# $\Omega$ curves of a ${}^2P$ atom with a closed-shell partner

## 1. Premises and conventions

**P1. Geometry.** The nuclei of the atom and of its partner are clamped on one line, the $z$ axis. $R$ is the distance from the atom to the centre of mass of the partner. Bond lengths within the partner are held fixed.

**P2. Hamiltonian.** The electronic Hamiltonian is $H=H_{\rm el}+H_{\rm SO}$. The spin-free part $H_{\rm el}$ contains the kinetic energy of the electrons and all Coulomb terms. No external field acts.

**P3. State space.** At $R\to\infty$ the partner is in a nondegenerate closed-shell state (${}^1S$ or ${}^1\Sigma^+$). The atom is in the ${}^2P$ term of a configuration $p^1$ or $p^5$ outside closed shells. This term has $L=1$ and $S=\tfrac12$, hence six states. At each $R$ we keep the six eigenstates of $H_{\rm el}$ that join these continuously, and we omit the coupling to all other states.

**P4. Spin–orbit operator.** In the free atom

$$H_{\rm SO}=\sum_i \xi(r_i)\,\mathbf l_i\cdot\mathbf s_i ,$$

and the radial average of $\xi$ over the open $p$ shell is $\zeta_p>0$. At finite $R$ the matrix of $H_{\rm SO}$ among the six states is taken to be that of the free atom.

Conventions:

- Angular momenta are in units of $\hbar$, so spin–orbit constants are energies. Phases follow Condon and Shortley, with $L$ coupled before $S$.
- $\Lambda=0,\pm1$ and $M_S=\pm\tfrac12$ are the projections of orbital and spin angular momentum on $z$. Their sum is $\Omega=\Lambda+M_S$. Curves are labelled by $|\Omega|$.
- The basis states are $|\Lambda,\pm\rangle$, where the sign is that of $M_S$. At finite $R$ the operators $L_\pm$ are defined by their free-atom matrices in this basis.
- The zero of energy is the eigenvalue of $H_{\rm el}$ for the six states at $R\to\infty$.

## 2. The spin-free curves

By P1 and P2, $H_{\rm el}$ is invariant under rotations about $z$ and does not act on spin. It is therefore diagonal in $\Lambda$ and $M_S$, and its eigenvalues do not depend on $M_S$.

A reflection in a plane containing the axis also leaves $H_{\rm el}$ unchanged, and it turns $\Lambda$ into $-\Lambda$. The states with $\Lambda=+1$ and $\Lambda=-1$ thus have the same energy. Two curves remain:

- $V_\Sigma(R)$ for the two ${}^2\Sigma$ states, with $\Lambda=0$;
- $V_\Pi(R)$ for the four ${}^2\Pi$ states, with $\Lambda=\pm1$.

Both vanish at $R\to\infty$. Define their difference and their average over the six states:

$$\Delta=V_\Sigma-V_\Pi,\qquad \bar V=\tfrac13\left(V_\Sigma+2V_\Pi\right).$$

Since $L_z^2$ is 0 on the $\Sigma$ states and 1 on the $\Pi$ states,

$$H_{\rm el}=V_\Sigma-\Delta\,L_z^2 . \tag{1}$$

## 3. The spin–orbit constant and its sign

The operator of P4 is the contraction of a tensor that is a vector under orbital rotations and a vector under spin rotations. Apply the Wigner–Eckart theorem to each of the two rotation groups. Within one $LS$ term the matrix elements are then proportional to those of $\mathbf L\cdot\mathbf S$:

$$H_{\rm SO}=\zeta\,\mathbf L\cdot\mathbf S=\zeta\left[L_zS_z+\tfrac12\left(L_+S_-+L_-S_+\right)\right]. \tag{2}$$

One matrix element fixes $\zeta$. Take the state $|1,+\rangle$, for which (2) gives the expectation value $\zeta/2$.

In both configurations this state is a single determinant. The expectation value of a one-electron operator is then a sum over the occupied spin orbitals. The ladder terms of $\mathbf l\cdot\mathbf s$ have no diagonal elements, so each $p$ electron contributes $\zeta_p m_l m_s$. A filled shell contributes zero, because $m_s=+\tfrac12$ and $m_s=-\tfrac12$ cancel for each $m_l$.

- For $p^1$ the electron has $(m_l,m_s)=(1,\tfrac12)$. The sum is $\zeta_p/2$.
- For $p^5$ the totals $\Lambda=1$ and $M_S=\tfrac12$ require the empty spin orbital to be $(-1,-\tfrac12)$. The sum is that of the filled shell minus the missing term, $0-\zeta_p(-1)(-\tfrac12)=-\zeta_p/2$.

Equating each sum to $\zeta/2$ gives

$$\zeta=+\zeta_p\quad(p^1),\qquad \zeta=-\zeta_p\quad(p^5). \tag{3}$$

From here on $\zeta$ carries this sign.

For the free atom put $\mathbf J=\mathbf L+\mathbf S$, with quantum number $j$. Squaring gives $\mathbf L\cdot\mathbf S=\tfrac12\left[j(j+1)-2-\tfrac34\right]$. The fine-structure levels and their separation are

$$E_{3/2}=\frac{\zeta}{2},\qquad E_{1/2}=-\zeta,\qquad E_{\rm so}=\left|E_{3/2}-E_{1/2}\right|=\tfrac32|\zeta| . \tag{4}$$

The lower level is $j=\tfrac12$ for $p^1$ and $j=\tfrac32$ for $p^5$.

## 4. The Hamiltonian matrix

Equation (1) and the term $L_zS_z$ of (2) are diagonal. The terms $L_\pm S_\mp$ change $\Lambda$ and $M_S$ by opposite amounts. Hence $H$ conserves $\Omega$, and the $6\times6$ matrix separates into four blocks:

| $\Omega$ | basis states $(\Lambda,M_S)$ |
|---|---|
| $+\tfrac32$ | $(1,+\tfrac12)$ |
| $+\tfrac12$ | $(0,+\tfrac12)$ and $(1,-\tfrac12)$ |
| $-\tfrac12$ | $(0,-\tfrac12)$ and $(-1,+\tfrac12)$ |
| $-\tfrac32$ | $(-1,-\tfrac12)$ |

**Blocks with $|\Omega|=\tfrac32$.** Each holds one $\Pi$ state with $\Lambda M_S=\tfrac12$. That state is an eigenstate of $H$, with energy

$$V_{3/2,3/2}=V_\Pi+\frac{\zeta}{2}. \tag{5}$$

The notation is $V_{j,|\Omega|}$, where $j$ names the atomic level reached at $R\to\infty$. Here the limit is $\zeta/2=E_{3/2}$.

**Block with $\Omega=+\tfrac12$.** The products $\Lambda M_S$ are $0$ and $-\tfrac12$. The diagonal elements are therefore $V_\Sigma$ and $V_\Pi-\zeta/2$.

The off-diagonal element comes from $L_-S_+$. The ladder rule

$$L_\pm|\Lambda\rangle=\sqrt{2-\Lambda(\Lambda\pm1)}\;|\Lambda\pm1\rangle$$

gives $L_-|1\rangle=\sqrt2\,|0\rangle$, and for the spin $S_+|-\rangle=|+\rangle$. Thus

$$\langle 0,+|H_{\rm SO}|1,-\rangle=\frac{\zeta}{2}\cdot\sqrt2\cdot1=\frac{\zeta}{\sqrt2}.$$

In the order $|0,+\rangle$, $|1,-\rangle$ the block is

$$\mathbf H_{1/2}=\begin{pmatrix}V_\Sigma&\zeta/\sqrt2\\ \zeta/\sqrt2&V_\Pi-\zeta/2\end{pmatrix}. \tag{6}$$

**Block with $\Omega=-\tfrac12$.** The products $\Lambda M_S$ are again $0$ and $-\tfrac12$. The coupling now comes from $L_+S_-$, with $L_+|{-1}\rangle=\sqrt2\,|0\rangle$. The matrix is again (6).

The six states thus form three curves, each twofold degenerate in the sign of $\Omega$. These are the Kramers pairs of the system, which has an odd number of electrons.

## 5. The two $|\Omega|=\tfrac12$ curves

### Eigenvalues

Consider a real symmetric $2\times2$ matrix with diagonal elements $h_1,h_2$ and coupling $q$, and put $d=h_1-h_2$. Its secular equation $(h_1-E)(h_2-E)-q^2=0$ has the roots

$$E_\pm=\tfrac12(h_1+h_2)\pm\tfrac12\sqrt{d^2+4q^2}. \tag{7}$$

The upper root lies above the larger diagonal element, and the lower root below the smaller one, by the same amount $\eta$. Multiplying and dividing by the sum of the two terms gives, for $d\ne0$,

$$\eta=\sqrt{\tfrac14d^2+q^2}-\tfrac12|d|=\frac{q^2}{\sqrt{\tfrac14d^2+q^2}+\tfrac12|d|}\le\frac{q^2}{|d|}. \tag{8}$$

For the matrix (6), $d=\Delta+\zeta/2$ and $4q^2=2\zeta^2$. Equation (7) becomes

$$V_\pm=\frac{V_\Sigma+V_\Pi}{2}-\frac{\zeta}{4}\pm\frac W2, \tag{9}$$

$$W=\sqrt{\left(\Delta+\tfrac12\zeta\right)^2+2\zeta^2}=\sqrt{\Delta^2+\Delta\zeta+\tfrac94\zeta^2}. \tag{10}$$

The gap $V_+-V_-=W$ is at least $\sqrt2\,|\zeta|$, the value it takes at $\Delta=-\zeta/2$. The two curves therefore do not cross, and each keeps one asymptotic label along the whole range of $R$.

At $R\to\infty$ we have $W=\tfrac32|\zeta|$ and $V_\pm=-\zeta/4\pm\tfrac34|\zeta|$. Comparison with (4) assigns the labels:

| configuration | $V_{3/2,1/2}$ | $V_{1/2,1/2}$ |
|---|---|---|
| $p^1$, $\zeta>0$ | $V_+$ | $V_-$ |
| $p^5$, $\zeta<0$ | $V_-$ | $V_+$ |

### Composition

Write a normalised eigenvector as $c_\Sigma|0,+\rangle+c_\Pi|1,-\rangle$. The first row of the eigenvalue equation of (6) gives

$$\frac{c_\Pi}{c_\Sigma}=\frac{\sqrt2\,(V_\pm-V_\Sigma)}{\zeta}.$$

The derivative of (6) with respect to $V_\Sigma$ is the projector on $|0,+\rangle$. By the Hellmann–Feynman theorem, which applies because the two eigenvalues are distinct, the $\Sigma$ weight $w=c_\Sigma^2$ equals $\partial V_\pm/\partial V_\Sigma$. From (9) and (10),

$$w_\pm=\frac12\left(1\pm\frac{\Delta+\zeta/2}{W}\right),\qquad \frac{dw_\pm}{d\Delta}=\pm\frac{\zeta^2}{W^3}. \tag{11}$$

The two weights add to 1. The weight $w_-$ of the lower curve falls monotonically from 1 at $\Delta\to-\infty$ to 0 at $\Delta\to+\infty$.

### Order of the three curves

The secular polynomial of (6) is

$$P(E)=(V_\Sigma-E)\left(V_\Pi-\tfrac12\zeta-E\right)-\tfrac12\zeta^2=(E-V_+)(E-V_-).$$

It is negative between its roots and positive outside them. Insert the energy (5):

$$P\left(V_{3/2,3/2}\right)=\left(\Delta-\tfrac12\zeta\right)(-\zeta)-\tfrac12\zeta^2=-\zeta\Delta. \tag{12}$$

Three cases follow.

- For $\zeta\Delta>0$ the $|\Omega|=\tfrac32$ curve lies between $V_-$ and $V_+$.
- For $\zeta\Delta<0$ it lies outside this interval, which contains the diagonal element $V_\Pi-\zeta/2$. It differs from that element by $\zeta$. It is therefore above $V_+$ for $p^1$ and below $V_-$ for $p^5$.
- For $\Delta=0$, (1) is a multiple of the unit matrix. The atomic levels are shifted together, and $V_{3/2,3/2}=V_{3/2,1/2}$.

For $p^5$ the lowest curve thus has $|\Omega|=\tfrac12$ where $V_\Sigma<V_\Pi$, and $|\Omega|=\tfrac32$ where $V_\Sigma>V_\Pi$. A crossing of the two spin-free curves becomes a crossing of the two $j=\tfrac32$ curves at the same $R$.

### Sum rule and inversion

The trace of (6) is $V_++V_-=V_\Sigma+V_\Pi-\zeta/2$. Adding (5) cancels $\zeta$:

$$V_{3/2,3/2}+V_{3/2,1/2}+V_{1/2,1/2}=V_\Sigma+2V_\Pi=3\bar V. \tag{13}$$

Spin–orbit coupling leaves the mean of the three curves unchanged. The same two relations recover the spin-free curves from the $\Omega$ curves and $\zeta$:

$$V_\Pi=V_{3/2,3/2}-\tfrac12\zeta,\qquad V_\Sigma=V_++V_--V_{3/2,3/2}+\zeta .$$

## 6. The case (c) limit

Here Hund's case (c) denotes the limit $|\Delta|\ll|\zeta|$. The basis suited to it is the one that makes $H_{\rm SO}$ diagonal.

### Coupled basis

Write the coupled states as $|j,\Omega\rangle$ and start from $|\tfrac32,\tfrac32\rangle=|1,+\rangle$. Apply $J_-=L_-+S_-$. The left side gives $\sqrt3\,|\tfrac32,\tfrac12\rangle$ and the right side gives $\sqrt2\,|0,+\rangle+|1,-\rangle$. The orthogonal combination in the same block has $j=\tfrac12$:

$$|\tfrac32,\tfrac12\rangle=\sqrt{\tfrac23}\,|0,+\rangle+\sqrt{\tfrac13}\,|1,-\rangle,$$

$$|\tfrac12,\tfrac12\rangle=-\sqrt{\tfrac13}\,|0,+\rangle+\sqrt{\tfrac23}\,|1,-\rangle .$$

In this basis $H_{\rm SO}$ has the diagonal elements (4). The operator $H_{\rm el}$ multiplies $|0,+\rangle$ by $V_\Sigma$ and $|1,-\rangle$ by $V_\Pi$, so

$$\langle\tfrac32,\tfrac12|H_{\rm el}|\tfrac32,\tfrac12\rangle=\tfrac23V_\Sigma+\tfrac13V_\Pi,$$

$$\langle\tfrac12,\tfrac12|H_{\rm el}|\tfrac12,\tfrac12\rangle=\tfrac13V_\Sigma+\tfrac23V_\Pi,$$

$$\langle\tfrac32,\tfrac12|H_{\rm el}|\tfrac12,\tfrac12\rangle=-\tfrac{\sqrt2}{3}V_\Sigma+\tfrac{\sqrt2}{3}V_\Pi=-\tfrac{\sqrt2}{3}\Delta .$$

In the order $j=\tfrac32$, $j=\tfrac12$ the block (6) becomes

$$\mathbf H'_{1/2}=\begin{pmatrix}\tfrac12\zeta+\tfrac13(2V_\Sigma+V_\Pi)&-\tfrac{\sqrt2}{3}\Delta\\ -\tfrac{\sqrt2}{3}\Delta&-\zeta+\tfrac13(V_\Sigma+2V_\Pi)\end{pmatrix}. \tag{14}$$

The two values of $j$ are mixed by $\Delta$. A common shift of $V_\Sigma$ and $V_\Pi$ does not mix them, so the condition for case (c) concerns the difference of the curves and not their size.

### Expansion

Define the interaction on each curve as its energy above its own asymptote:

$$U_{j,|\Omega|}=V_{j,|\Omega|}-E_j .$$

Put $x=\Delta/\zeta$ in (10) and use $\sqrt{1+u}=1+u/2-u^2/8+\dots$ with $u=\tfrac49(x+x^2)$:

$$\operatorname{sgn}(\zeta)\,W=\tfrac32\zeta\sqrt{1+\tfrac49x+\tfrac49x^2}=\tfrac32\zeta\left[1+\tfrac29x+\tfrac{16}{81}x^2+O(x^3)\right].$$

By the assignment in Section 5, half of this quantity is added in (9) for $j=\tfrac32$ and subtracted for $j=\tfrac12$, whatever the sign of $\zeta$. The constant terms give $E_j$. The linear terms give $\tfrac12(V_\Sigma+V_\Pi)\pm\Delta/6$. Hence

$$U_{3/2,1/2}=\frac{2V_\Sigma+V_\Pi}{3}+\frac{4\Delta^2}{27\zeta}+O\!\left(\frac{\Delta^3}{\zeta^2}\right), \tag{15}$$

$$U_{1/2,1/2}=\frac{V_\Sigma+2V_\Pi}{3}-\frac{4\Delta^2}{27\zeta}+O\!\left(\frac{\Delta^3}{\zeta^2}\right). \tag{16}$$

The leading terms are the diagonal elements of $H_{\rm el}$ in (14). For the third curve, (5) gives $U_{3/2,3/2}=V_\Pi$ at every $\Delta$.

To first order the three interactions are $U_{1/2,1/2}=\bar V$, $U_{3/2,1/2}=\bar V+\Delta/3$ and $U_{3/2,3/2}=\bar V-\Delta/3$. The $j=\tfrac12$ level follows the average curve. The $j=\tfrac32$ level splits symmetrically about it, by $\tfrac23|\Delta|$ in all.

### Convergence and error

The square root has its branch points where $x^2+x+\tfrac94=0$, that is at $x=-\tfrac12\pm i\sqrt2$. Both have modulus $\tfrac32$. The series (15) and (16) therefore converge for $|\Delta|<\tfrac32|\zeta|=E_{\rm so}$.

For the matrix (14), $d=\tfrac32\zeta+\tfrac13\Delta$ and $q^2=\tfrac29\Delta^2$. Within the range of convergence $d$ has the sign of $\zeta$, so the diagonal elements are ordered like the atomic levels. By (8), the leading terms of (15) and (16) are then in error by equal and opposite amounts, of magnitude

$$\eta\le\frac{4\Delta^2}{3\,|9\zeta+2\Delta|}. \tag{17}$$

## 7. The case (a) limit

Here Hund's case (a) denotes the opposite limit, $|\Delta|\gg|\zeta|$. Put $t=\zeta/\Delta$ in (10) and expand in the same way:

$$\operatorname{sgn}(\Delta)\,W=\Delta\sqrt{1+t+\tfrac94t^2}=\Delta+\frac{\zeta}{2}+\frac{\zeta^2}{\Delta}+O\!\left(\frac{\zeta^3}{\Delta^2}\right).$$

The branch points now have $|t|=\tfrac23$, so this series converges for $|\Delta|>E_{\rm so}$. By (11), the $\Sigma$ weights tend to 1 and 0, and the states can be named by $|\Lambda|$, with $|\Omega|$ as a subscript. Equation (9) gives

$$V({}^2\Sigma_{1/2})=V_\Sigma+\frac{\zeta^2}{2\Delta}+O\!\left(\frac{\zeta^3}{\Delta^2}\right), \tag{18}$$

$$V({}^2\Pi_{1/2})=V_\Pi-\frac{\zeta}{2}-\frac{\zeta^2}{2\Delta}+O\!\left(\frac{\zeta^3}{\Delta^2}\right). \tag{19}$$

The ${}^2\Pi_{3/2}$ curve is (5). To first order in $\zeta$ the $\Sigma$ curve is not shifted, and the $\Pi$ curve splits by $|\zeta|=\tfrac23E_{\rm so}$.

For $\Delta<0$ the ${}^2\Sigma_{1/2}$ state is the lower root $V_-$. It then connects with $j=\tfrac12$ for $p^1$ and with $j=\tfrac32$ for $p^5$. For $\Delta>0$ it is the upper root $V_+$, and the two connections are interchanged.

## 8. Shift of a barrier for $p^5$

Let $\zeta<0$. Where $\Delta<0$, the lowest curve is $V_{3/2,1/2}=V_-$, by (12). Compare its interaction $U_{3/2,1/2}=V_--\zeta/2$ with the spin-free interaction $V_\Sigma$. From (9),

$$g(\Delta)\equiv U_{3/2,1/2}-V_\Sigma=-\tfrac12\left(\Delta+\tfrac32\zeta+W\right). \tag{20}$$

This function has three properties.

- $g(0)=0$, because $W=-\tfrac32\zeta$ at $\Delta=0$.
- $dg/d\Delta=w_--1<0$, by (11).
- $g\to-\zeta/2=|\zeta|/2$ as $\Delta\to-\infty$, by (18).

Together they give

$$0<g<\tfrac12|\zeta|=\tfrac13E_{\rm so}\qquad(\Delta<0). \tag{21}$$

Suppose that, on the range of $R$ considered, $V_\Sigma$ has its maximum $B_0$ at $R_\Sigma$ and $U_{3/2,1/2}$ has its maximum $B$ at $R_U$. Suppose also that $\Delta<0$ at both points, and call the values of $g$ there $g_\Sigma$ and $g_U$.

Since $B$ is a maximum, $B\ge U_{3/2,1/2}(R_\Sigma)=B_0+g_\Sigma$. Since $B_0$ is a maximum, $B=V_\Sigma(R_U)+g_U\le B_0+g_U$. With (21),

$$0<g_\Sigma\le B-B_0\le g_U<\tfrac13E_{\rm so}. \tag{22}$$

Spin–orbit coupling raises the barrier, by less than one third of the atomic splitting. It lowers the asymptote by $E_{\rm so}/3$, and it lowers the curve at the barrier by the smaller amount $E_{\rm so}/3-g$.

## 9. Result

Under P1–P4, for any ratio of $\Delta$ to $\zeta$,

$$V\!\left(|\Omega|=\tfrac32\right)=V_\Pi+\frac{\zeta}{2},$$

$$V_\pm\!\left(|\Omega|=\tfrac12\right)=\frac{V_\Sigma+V_\Pi}{2}-\frac{\zeta}{4}\pm\frac12\sqrt{\left(V_\Sigma-V_\Pi+\frac{\zeta}{2}\right)^2+2\zeta^2},$$

with $\zeta=+\tfrac23E_{\rm so}$ for $p^1$ and $\zeta=-\tfrac23E_{\rm so}$ for $p^5$. In the case (c) limit the $|\Omega|=\tfrac12$ interactions, each measured from its own atomic level, become

$$U_{3/2,1/2}\to\frac{2V_\Sigma+V_\Pi}{3},\qquad U_{1/2,1/2}\to\frac{V_\Sigma+2V_\Pi}{3},$$

with the error bound (17).

## 10. Illustration: a model of the collinear F + H₂ entrance channel

### Model

Take a $2p^5$ fluorine atom on the axis of a closed-shell H₂ molecule of fixed bond length. $R$ runs from the F nucleus to the midpoint of H₂. All parameters below are assumed, and the results are those of the model.

The assumed atomic splitting is $E_{\rm so}$ = 50 meV. Equations (3) and (4) give $\zeta$ = −33.3 meV.

For $R\ge$ 1.8 Å the spin-free curves are assumed to be

$$V_\Sigma=-C_\Sigma y+A_\Sigma y^2-Ky^3,\qquad V_\Pi=-C_\Pi y+A_\Pi y^2,\qquad y=e^{-a(R-R_0)} .$$

The assumed parameters are:

- range: $a$ = 2 Å⁻¹ and $R_0$ = 2 Å;
- $\Sigma$ curve: $C_\Sigma$ = 50 meV, $A_\Sigma$ = 300 meV and $K$ = 180 meV;
- $\Pi$ curve: $C_\Pi$ = 120 meV and $A_\Pi$ = 800 meV.

### Curves

Equations (5), (9) and (11) give the following values. Energies are in meV from the spin-free asymptote, and $w_-$ is the $\Sigma$ weight of $V_{3/2,1/2}$.

| $R$ (Å) | $V_\Sigma$ | $V_\Pi$ | $V_{3/2,1/2}$ | $V_{3/2,3/2}$ | $V_{1/2,1/2}$ | $w_-$ |
|---|---|---|---|---|---|---|
| 2.0 | 70.00 | 680.00 | 69.11 | 663.33 | 697.55 | 0.999 |
| 2.4 | 21.77 | 107.60 | 16.61 | 90.93 | 129.43 | 0.954 |
| 2.8 | 0.65 | 8.38 | -13.69 | -8.28 | 39.39 | 0.730 |
| 3.2 | -2.20 | -4.30 | -19.59 | -20.97 | 29.75 | 0.648 |
| $\infty$ | 0 | 0 | -16.67 | -16.67 | 33.33 | 2/3 |

The spin-free curves cross where $\Delta/y=0$:

$$(C_\Pi-C_\Sigma)-(A_\Pi-A_\Sigma)\,y-Ky^2=0 .$$

The single positive root corresponds to $R_\times$ = 3.01 Å. For $R>R_\times$ we have $\Delta>0$, and by (12) the lowest curve has $|\Omega|=\tfrac32$. For $R<R_\times$ we have $\Delta<0$, and the lowest curve has $|\Omega|=\tfrac12$.

The largest positive value of $\Delta$ is 2.39 meV, which is below $E_{\rm so}$. The condition $|\Delta|=E_{\rm so}$ is therefore met on the negative side, at $R$ = 2.50 Å. The case (c) series converges at larger distances and the case (a) series at smaller ones.

Equations (5) and (9) turn the two spin-free curves of the model into the three $\Omega$ curves plotted with them against $R$, outside the barrier and for $\zeta$ = −33.3 meV. At large $R$ the two $j=\tfrac32$ curves lie close together, about $E_{\rm so}$ below $V_{1/2,1/2}$, and they cross at $R_\times$ = 3.01 Å, where $V_\Sigma$ and $V_\Pi$ cross. As $R$ decreases and $|\Delta|$ grows past $E_{\rm so}$, the curves regroup toward case (a): $V_{3/2,1/2}$ approaches $V_\Sigma$, while the other two rise on either side of $V_\Pi$.

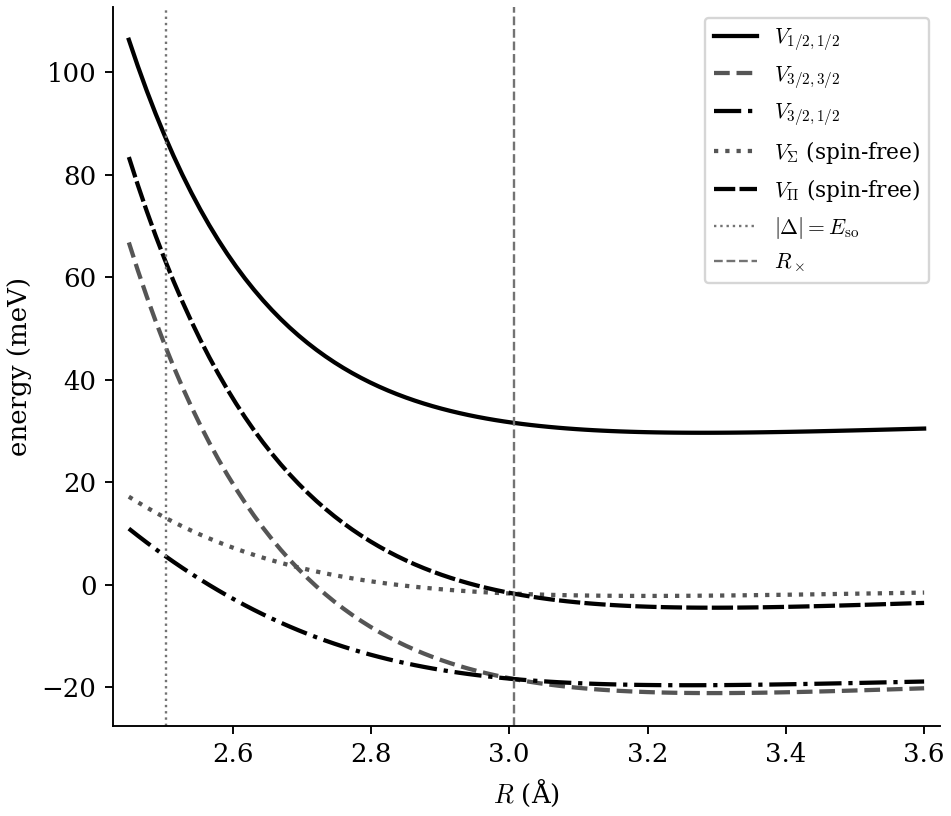

### Case (c) region

At $R$ = 3.2 Å, $|\Delta|/E_{\rm so}$ = 0.0420. The interactions in meV are:

| | leading term | through second order | from (9) |
|---|---|---|---|
| $U_{3/2,1/2}$, series (15) | -2.9017 | -2.9213 | -2.9216 |
| $U_{1/2,1/2}$, series (16) | -3.6020 | -3.5824 | -3.5821 |

Each leading term is in error by 0.01989 meV, within the bound of 0.01990 meV from (17).

### Case (a) region

At $R$ = 2.0 Å, $|\Delta|/E_{\rm so}$ = 12.2. Equation (18), measured from $E_{3/2}$, gives $U_{3/2,1/2}$ = 85.76 meV. Equation (9) gives 85.78 meV.

### Barrier

Setting $dV_\Sigma/dy=0$ gives $3Ky^2-2A_\Sigma y+C_\Sigma=0$. The maximum is the larger root,

$$y_\Sigma=\frac{A_\Sigma+\sqrt{A_\Sigma^2-3KC_\Sigma}}{3K}.$$

It lies at $R_\Sigma$ = 1.990 Å and has the height $B_0$ = 70.10 meV. Numerical maximisation of $U_{3/2,1/2}$ gives $R_U$ = 1.988 Å and $B$ = 85.93 meV.

At both points $\Delta<0$, so (22) applies, with $g_\Sigma$ = 15.822 meV and $g_U$ = 15.830 meV. Spin–orbit coupling raises the barrier of the model by $B-B_0$ = 15.826 meV. This lies between the two bounds and is 95.0 % of the limit $E_{\rm so}/3$ = 16.67 meV.